# Bennett acceptance ratio for work data by maximum likelihood

**Problem.** A system is switched $n_F$ times from a state A to a state B and $n_R$ times from B to A, and the work of each run is recorded.

(a) Relate the work distributions of the two directions.

(b) Find the maximum-likelihood estimate of the free-energy difference.

(c) Find the variance of this estimate for large samples.

(d) Apply the results to the creation of a vacancy by decoupling one atom in a model of aluminium.

## Premises and conventions

1. The system is classical, has a fixed volume and is coupled to a bath at temperature $T$, with $\beta=1/k_BT$. Its configuration is $z$. The states A and B have finite potential energies $U_A(z)$ and $U_B(z)$ and finite configuration integrals $Z=\int e^{-\beta U}dz$. The masses are the same in both states, so the kinetic factors cancel and
$$\Delta F=F_B-F_A=-k_BT\ln(Z_B/Z_A).$$

2. A forward run starts from the canonical distribution of A and passes through the potentials $U_0=U_A,\ U_1,\dots,\ U_K=U_B$. Each change of potential takes place at fixed configuration. Between two changes the configuration moves with a transition probability $\pi_k$ that obeys detailed balance in the current potential:
$$e^{-\beta U_k(z)}\,\pi_k(z\to z')=e^{-\beta U_k(z')}\,\pi_k(z'\to z).$$
A reverse run starts from the canonical distribution of B and takes the same steps in the opposite order.

3. Work is counted as done on the system. It is written $W$ for a forward run and $W_R$ for a reverse run.

4. All runs are independent, and the counts $n_F\ge1$ and $n_R\ge1$ are fixed in advance. We write $N=n_F+n_R$ and $M=\ln(n_F/n_R)$.

5. No functional form is assumed for the work distributions. The variance in part (c) is that of the limiting distribution for $N\to\infty$ at fixed $n_F/n_R$.

Define $f(x)=1/(1+e^x)$ and $g(x)=f(x)f(-x)$. Since $(1+e^x)(1+e^{-x})=2+2\cosh x$,

$$f(x)+f(-x)=1,\qquad f(-x)=e^xf(x),\qquad g(x)=\frac{1}{2+2\cosh x}.\tag{1}$$

Differentiation gives

$$f'(x)=-g(x),\qquad \frac{d}{dx}\ln f(x)=-f(-x),\qquad \frac{d}{dx}\ln f(-x)=f(x).\tag{2}$$

From (1), $0<g\le1/4$. From (2), $g'(x)=g(x)\,[f(x)-f(-x)]$, so that $|g'|\le1/4$ as well.

## (a) The two work distributions

**Step 1. Compare a path with its reverse.** Let $z_k$ be the configuration at which $U_k$ is changed to $U_{k+1}$. The work along the forward path $z_0,\dots,z_{K-1}$ is

$$W=\sum_{k=0}^{K-1}\left[U_{k+1}(z_k)-U_k(z_k)\right].$$

The reverse run through the same configurations undoes each of these changes, so its work is $W_R=-W$. By premise 2 the probabilities of the two paths are

$$\mathcal P_F=\frac{e^{-\beta U_0(z_0)}}{Z_A}\prod_{k=1}^{K-1}\pi_k(z_{k-1}\to z_k),\qquad \mathcal P_R=\frac{e^{-\beta U_K(z_{K-1})}}{Z_B}\prod_{k=1}^{K-1}\pi_k(z_k\to z_{k-1}).$$

Detailed balance turns each ratio of transition probabilities into a Boltzmann factor:

$$\ln\frac{\mathcal P_F}{\mathcal P_R}=\ln\frac{Z_B}{Z_A}+\beta\left\{U_K(z_{K-1})-U_0(z_0)-\sum_{k=1}^{K-1}\left[U_k(z_k)-U_k(z_{k-1})\right]\right\}.$$

The braces contain the same terms as $W$, in a different order. Hence $\mathcal P_F=e^{\beta(W-\Delta F)}\,\mathcal P_R$.

**Step 2. Sum over paths of equal work.** Put both directions on one axis by defining

$$w=\beta W\ \text{ for a forward run},\qquad w=-\beta W_R\ \text{ for a reverse run},$$

and write $\phi=\beta\Delta F$. A path and its reverse then have the same $w$. Let $p(w)$ and $q(w)$ be the densities of $w$ in forward and reverse runs. The factor $e^{w-\phi}$ is common to all paths with a given $w$, so summing over these paths gives the Crooks relation

$$p(w)=e^{w-\phi}\,q(w).\tag{3}$$

## (b) The maximum-likelihood estimate

**Step 3. Pool the data.** A value picked at random from all $N$ runs has the density

$$\rho(w)=\frac{n_F\,p(w)+n_R\,q(w)}{N}.$$

By (3), $n_Fp/(n_Rq)=e^x$ with $x=M+w-\phi$. Therefore $N\rho=n_Rq\,(1+e^x)=n_Fp\,(1+e^{-x})$, that is,

$$n_F\,p(w)=N\rho(w)\,f(-x),\qquad n_R\,q(w)=N\rho(w)\,f(x).\tag{4}$$

By Bayes' theorem, $f(-x)$ is the probability that a pooled value $w$ came from a forward run, and $f(x)$ is the probability that it came from a reverse run.

**Step 4. Write the likelihood.** Both $\phi$ and $\rho$ are unknown. Take a trial value $\theta$ for $\phi$, so that now $x=M+w-\theta$, and take a trial distribution $\rho$. Equation (4) then defines a pair $p,q$, which by (1) obeys the Crooks relation with $\theta$ in place of $\phi$. Conversely, by Step 3, every pair that obeys that relation has this form. Because $f(x)+f(-x)=1$, the normalisation of $p$ and $q$ is equivalent to the two conditions

$$\int\rho\,dw=1,\qquad \int\rho\,f(x)\,dw=\frac{n_R}{N}.\tag{5}$$

In keeping with premise 5, represent $\rho$ by free probabilities $r_k$ placed on the observed values $w_k$, one for each run. The integrals in (5) become sums. By independence the likelihood $L$ is the product of $p$ over the forward runs $i$ and of $q$ over the reverse runs $j$. Inserting (4) gives

$$\ln L=\ell(\theta)+\sum_{k=1}^N\ln r_k+n_F\ln\frac{N}{n_F}+n_R\ln\frac{N}{n_R},\tag{6}$$

where, with $x_k=M+w_k-\theta$,

$$\ell(\theta)=\sum_{i\in F}\ln f(-x_i)+\sum_{j\in R}\ln f(x_j).\tag{7}$$

We first maximise (6) without the second condition in (5), and then check that the maximum satisfies it. Without that condition, $\theta$ and the $r_k$ vary separately. The inequality of the arithmetic and geometric means shows that $\sum_k\ln r_k$, subject to $\sum_kr_k=1$, is largest at $r_k=1/N$. It remains to maximise $\ell$.

**Step 5. Maximise over the free energy.** Since $dx_k/d\theta=-1$, equation (2) gives $\ell'(\theta)=-G(\theta)$, with

$$G(\theta)=\sum_{i\in F}f(x_i)-\sum_{j\in R}f(-x_j),\qquad G'(\theta)=\sum_{k=1}^Ng(x_k)>0.\tag{8}$$

Thus $\ell''=-G'<0$, and $\ell$ is strictly concave. As $\theta\to-\infty$, every $x_k\to+\infty$ and $G\to-n_R$. As $\theta\to+\infty$, every $x_k\to-\infty$ and $G\to n_F$. The continuous, strictly increasing function $G$ therefore has a single zero $\hat\theta$, and this zero is the global maximum of $\ell$. It can be found by bisection of any interval on which $G$ changes sign.

**Step 6. Check the remaining condition.** Substituting $f(-x_j)=1-f(x_j)$ in (8) gives

$$G(\theta)=\sum_{k=1}^Nf(x_k)-n_R.$$

With $r_k=1/N$, the equation $G(\hat\theta)=0$ is therefore the second condition in (5). The maximum over the larger set lies in the constrained set, so it is the constrained maximum too.

Write $\hat\theta=\beta\,\Delta\hat F$. For a forward run $x_i=M+\beta(W_i-\Delta\hat F)$, and for a reverse run $-x_j=-M+\beta(W_{R,j}+\Delta\hat F)$. The equation $G(\hat\theta)=0$ becomes the Bennett acceptance ratio equation:

$$\boxed{\ \sum_{i=1}^{n_F}f\!\left(M+\beta(W_i-\Delta\hat F)\right)=\sum_{j=1}^{n_R}f\!\left(-M+\beta(W_{R,j}+\Delta\hat F)\right)\ }\tag{9}$$

Two special cases check the signs. For one run in each direction, $M=0$ and the two arguments must be equal, so $\Delta\hat F=(W-W_R)/2$. If every run has $W=\Delta F$ or $W_R=-\Delta F$, then $\Delta\hat F=\Delta F$ solves (9), because $n_Ff(M)=n_Rf(-M)=n_Fn_R/N$.

## (c) The variance

**Step 7. Find the mean and variance of $G$ at the true value.** In this step $x=M+w-\phi$. Let $\langle\cdot\rangle_F$, $\langle\cdot\rangle_R$ and $\langle\cdot\rangle$ denote averages over $p$, $q$ and $\rho$, and define

$$h=\langle g(x)\rangle>0.$$

Equation (4) converts an average over one direction into a pooled average:

$$n_F\langle f(x)\rangle_F=N\langle f(-x)f(x)\rangle=Nh,\qquad n_R\langle f(-x)\rangle_R=N\langle f(x)f(-x)\rangle=Nh.\tag{10}$$

The two sums in $G(\phi)$ have equal expectations, so $G(\phi)$ has mean zero. The same conversion, followed by (1), gives the second moments:

$$n_F\langle f(x)^2\rangle_F+n_R\langle f(-x)^2\rangle_R=N\left\langle g(x)\,[f(x)+f(-x)]\right\rangle=Nh.$$

The runs are independent and their counts are fixed, so the variances of the $N$ terms of $G$ add. Each variance is a second moment minus a squared mean, and by (10) the means are $Nh/n_F$ and $Nh/n_R$. Hence

$$\operatorname{var}G(\phi)=Nh-n_F\left(\frac{Nh}{n_F}\right)^2-n_R\left(\frac{Nh}{n_R}\right)^2=Nh-(Nh)^2\left(\frac1{n_F}+\frac1{n_R}\right).\tag{11}$$

**Step 8. Show that the estimate converges.** The terms of $G$ are bounded. By the law of large numbers, $G(\theta)/N$ therefore converges in probability to its expectation at each fixed $\theta$. This expectation is strictly increasing in $\theta$ by (8), and it vanishes at $\theta=\phi$ by (10). For any $\eta>0$, the probability that $G(\phi-\eta)<0<G(\phi+\eta)$ thus tends to one. When these inequalities hold, the zero $\hat\theta$ lies within $\eta$ of $\phi$. So $\hat\theta\to\phi$ in probability.

**Step 9. Transfer the fluctuation of $G$ to the estimate.** By the mean value theorem there is a $\theta^*$ between $\phi$ and $\hat\theta$ for which $0=G(\phi)+G'(\theta^*)(\hat\theta-\phi)$. Rearranged, this reads

$$\sqrt N\,(\hat\theta-\phi)=-\frac{G(\phi)/\sqrt N}{G'(\theta^*)/N}.\tag{12}$$

Consider the denominator. The bound $|g'|\le1/4$ gives

$$\frac{|G'(\theta^*)-G'(\phi)|}{N}\le\frac{|\theta^*-\phi|}{4},$$

which tends to zero by Step 8. By the law of large numbers, $G'(\phi)/N$ tends to $(n_F\langle g\rangle_F+n_R\langle g\rangle_R)/N=h$. The denominator of (12) therefore tends to $h$.

The numerator is built from two independent sums of independent, identically distributed, bounded terms. By the central limit theorem it tends to a normal variable with mean zero and variance $\operatorname{var}G(\phi)/N$. Slutsky's theorem, which applies because the denominator tends to a nonzero constant, then shows that $\hat\theta$ is asymptotically normal about $\phi$, with variance

$$\frac{\operatorname{var}G(\phi)}{(Nh)^2}=\frac1{Nh}-\frac1{n_F}-\frac1{n_R}.$$

Writing out $h$ with (1) gives the result:

$$\boxed{\ \operatorname{var}(\beta\,\Delta\hat F)=\frac1N\left[\left\langle\frac{1}{2+2\cosh\left(M+\beta(W-\Delta F)\right)}\right\rangle^{-1}-\frac N{n_F}-\frac N{n_R}\right]\ }\tag{13}$$

The average runs over the pooled distribution, in which $W$ stands for the forward works and for the negated reverse works $-W_R$. To evaluate (13) from data, replace $h$ by

$$\hat h=\frac1N\sum_{k=1}^Ng(M+w_k-\hat\theta)=\frac{G'(\hat\theta)}{N}.\tag{14}$$

The argument used for the denominator of (12) shows that $\hat h\to h$. The standard error of $\Delta\hat F$ is $k_BT$ times the square root of (13).

**Step 10. Draw the consequences.** The curvature of the function $\ell$ of (7) at its maximum is $-\ell''(\hat\theta)=N\hat h$. Its inverse supplies the first term of (13) and exceeds the estimated variance by $1/n_F+1/n_R$. The two subtracted terms come from the squared means in (11), which enter because each direction is sampled a fixed number of times.

The variance (13) is nonnegative. By (5), $\langle f(x)\rangle=n_R/N$, and $g=f-f^2$, so

$$h=\frac{n_Fn_R}{N^2}-\left\langle\left(f(x)-\frac{n_R}{N}\right)^2\right\rangle\le\frac{n_Fn_R}{N^2}.$$

This is equivalent to $1/(Nh)\ge1/n_F+1/n_R$. Equality requires $w$ to take a single value, which by (3) must be $\phi$. By Step 6 the sample mean of $f(x_k)$ at $\hat\theta$ is also $n_R/N$, so the variance estimated with (14) is nonnegative too.

Equation (4) also gives $Nh=\int n_Fp\,n_Rq/(n_Fp+n_Rq)\,dw$. Thus $h$ measures the overlap of the two work distributions, and at fixed counts (13) grows without bound as $h\to0$.

**Range of validity.** Premises 1 to 3 enter parts (b) and (c) through the Crooks relation (3). Equations (9) and (13) therefore hold for any switching dynamics that obeys (3), provided that the runs are independent and the counts fixed. Equation (9) holds for all $n_F,n_R\ge1$, and (13) is the large-sample result defined in premise 5.

## (d) Decoupling one atom in aluminium

**The model.** Represent fcc aluminium by a classical Einstein crystal at $T$ = 600 K. Each atom moves independently in a well formed by twelve springs of stiffness $\kappa$, which act along the bond directions and are anchored at the neighbouring lattice sites. For the twelve unit bond vectors $\mathbf n$, the matrix $\sum\mathbf n\mathbf n^{\mathsf T}$ has trace 12 and is isotropic by cubic symmetry. It is therefore 4 times the unit matrix, and the well has stiffness $4\kappa$ in every direction.

Fix $\kappa$ by equating $4\kappa/m$ to the mean square frequency of a Debye spectrum. That spectrum has the density $3\omega^2/\omega_D^3$ up to $\omega_D=k_B\Theta_D/\hbar$, so its mean square frequency is $3\omega_D^2/5$ and

$$\kappa=\frac{3m}{20}\left(\frac{k_B\Theta_D}{\hbar}\right)^2.$$

With $m$ = 26.98 amu and $\Theta_D$ = 428 K (compiled value, Wikipedia), $\kappa$ = 1.32 eV/Å².

State A is the perfect crystal. In state B one atom is decoupled from the others and held at its site by a tether of stiffness $4\kappa$, so that its own well is unchanged. The remaining crystal contains a vacancy. Each of the twelve neighbours loses one spring, and its stiffness along that bond falls to $3\kappa$.

Two parameters of the model are assumed: the minimum of each neighbour's well moves towards the vacancy by $\delta$ = 0.05 Å, and the minimum of the total energy rises by $\varepsilon$ = 4 eV. The results below belong to this model.

Let $u_i$ be the displacement of neighbour $i$ towards the vacancy site. Omitting the terms common to both states,

$$U_A=\sum_{i=1}^{12}2\kappa u_i^2,\qquad U_B=\varepsilon+\sum_{i=1}^{12}\frac{3\kappa}{2}(u_i-\delta)^2.\tag{15}$$

Each of the twelve Gaussian integrals contributes a factor $\sqrt{4/3}$ to $Z_B/Z_A$. With $k_BT$ = 51.7 meV,

$$\Delta F=\varepsilon+6k_BT\ln\frac34,\tag{16}$$

which is 3.911 eV. This is the free energy of the crystal with the vacancy plus the tethered atom, measured from that of the perfect crystal.

**The work distributions.** Switch in a single step, $K=1$. Then $w=\beta(U_B-U_A)$, evaluated at a configuration drawn from A for a forward run and from B for a reverse run. Completing the square in (15) gives

$$w=\beta\varepsilon+72a-s,\qquad a=\beta\kappa\delta^2,\qquad s=\frac{\beta\kappa}{2}\sum_{i=1}^{12}(u_i+3\delta)^2,\tag{17}$$

with $a$ = 0.0637. In A the variables $u_i+3\delta$ are independent and normal, with mean $3\delta$ and variance $1/(4\beta\kappa)$. In B they have mean $4\delta$ and variance $1/(3\beta\kappa)$. Hence $8s$ in A and $6s$ in B are noncentral chi-square variables with twelve degrees of freedom and noncentralities $\Lambda=432a$ and $\Lambda=576a$. The density of such a variable $y>0$ is

$$\chi(y;\Lambda)=\frac12\,e^{-(y+\Lambda)/2}\left(\frac y\Lambda\right)^{5/2}I_5\!\left(\sqrt{\Lambda y}\right),$$

where $I_5$ is the modified Bessel function. Since $|dw/ds|=1$,

$$p=8\,\chi(8s;432a),\qquad q=6\,\chi(6s;576a).\tag{18}$$

The two Bessel functions have the same argument and cancel in the ratio. This leaves $p/q=(4/3)^6e^{72a-s}=e^{w-\phi}$, in agreement with (3).

The probability density of the work from (18) is plotted at $T$ = 600 K, as $\beta p$ against $W$ for forward runs and as $\beta q$ against $-W_R$ for reverse runs. The two densities peak on opposite sides of $\Delta F$ = 3.911 eV and cross exactly there, as (3) requires. The third curve is the pooled density weighted with $g(x)$, for $n_F$ = 8 and $n_R$ = 4; its area is the overlap $h$ = 0.119, which sets the variance (13).

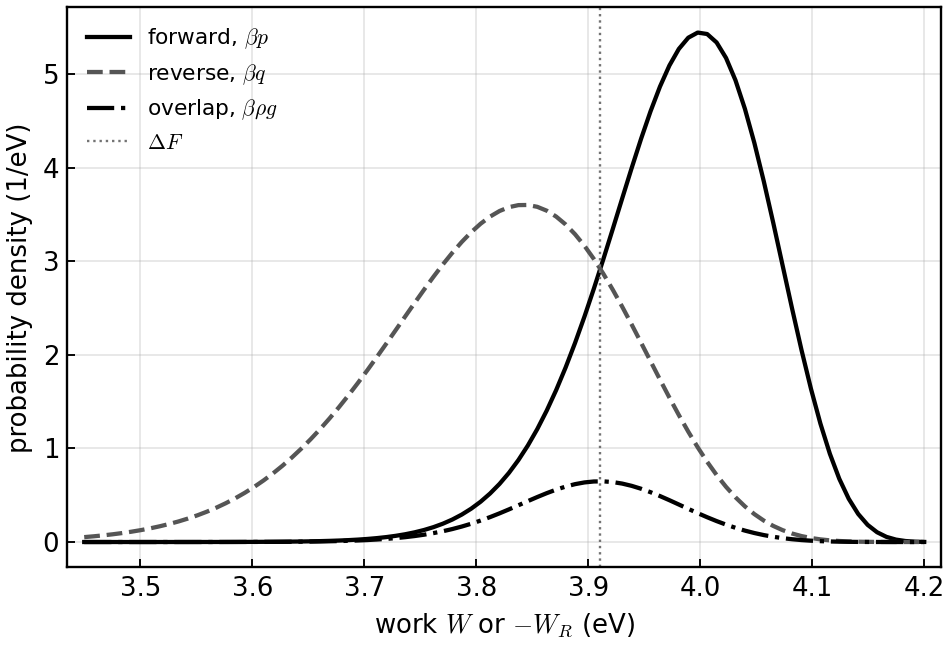

**The estimate.** Take the made-up readings in the table, with $n_F$ = 8 and $n_R$ = 4, so that $M$ = 0.693. Solving (9) gives $\Delta\hat F$ = 3.922 eV. The last three columns are evaluated at this root. The term in (9) is $f(x)$ for a forward run and $f(-x)$ for a reverse run.

| Run | Recorded work (eV) | $x$ | Term in (9) | $g(x)$ |
|---|---|---|---|---|
| Forward 1 | 4.03 | 2.79 | 0.058 | 0.055 |
| Forward 2 | 3.96 | 1.43 | 0.193 | 0.155 |
| Forward 3 | 3.99 | 2.01 | 0.118 | 0.104 |
| Forward 4 | 4.08 | 3.75 | 0.023 | 0.022 |
| Forward 5 | 3.94 | 1.05 | 0.260 | 0.192 |
| Forward 6 | 4.01 | 2.40 | 0.083 | 0.076 |
| Forward 7 | 3.89 | 0.08 | 0.480 | 0.250 |
| Forward 8 | 4.05 | 3.17 | 0.040 | 0.039 |
| Reverse 1 | -3.85 | -0.69 | 0.333 | 0.222 |
| Reverse 2 | -3.71 | -3.40 | 0.032 | 0.031 |
| Reverse 3 | -3.93 | 0.85 | 0.701 | 0.209 |
| Reverse 4 | -3.81 | -1.47 | 0.187 | 0.152 |

The forward terms add up to 1.254 and the reverse terms to 1.254, as (9) requires.

**The error.** The last column adds up to $N\hat h$ = 1.508, so $\hat h$ = 0.126. The large-sample formula (13), evaluated with this value, gives

$\operatorname{var}(\beta\,\Delta\hat F)$ = 0.663 − 0.375 = 0.288,

which corresponds to a standard error of 27.8 meV. Integrating $g$ over the pooled model densities (18) instead gives $h$ = 0.119, and (13) then gives 29.6 meV for the same counts. At fixed $n_F/n_R$ the variance scales as $1/N$, so a hundred times as many runs would give 2.96 meV.

The result from the twelve readings is

**$\Delta\hat F$ = (3.922 ± 0.028) eV,**

which lies within one standard error of the model value (16), 3.911 eV.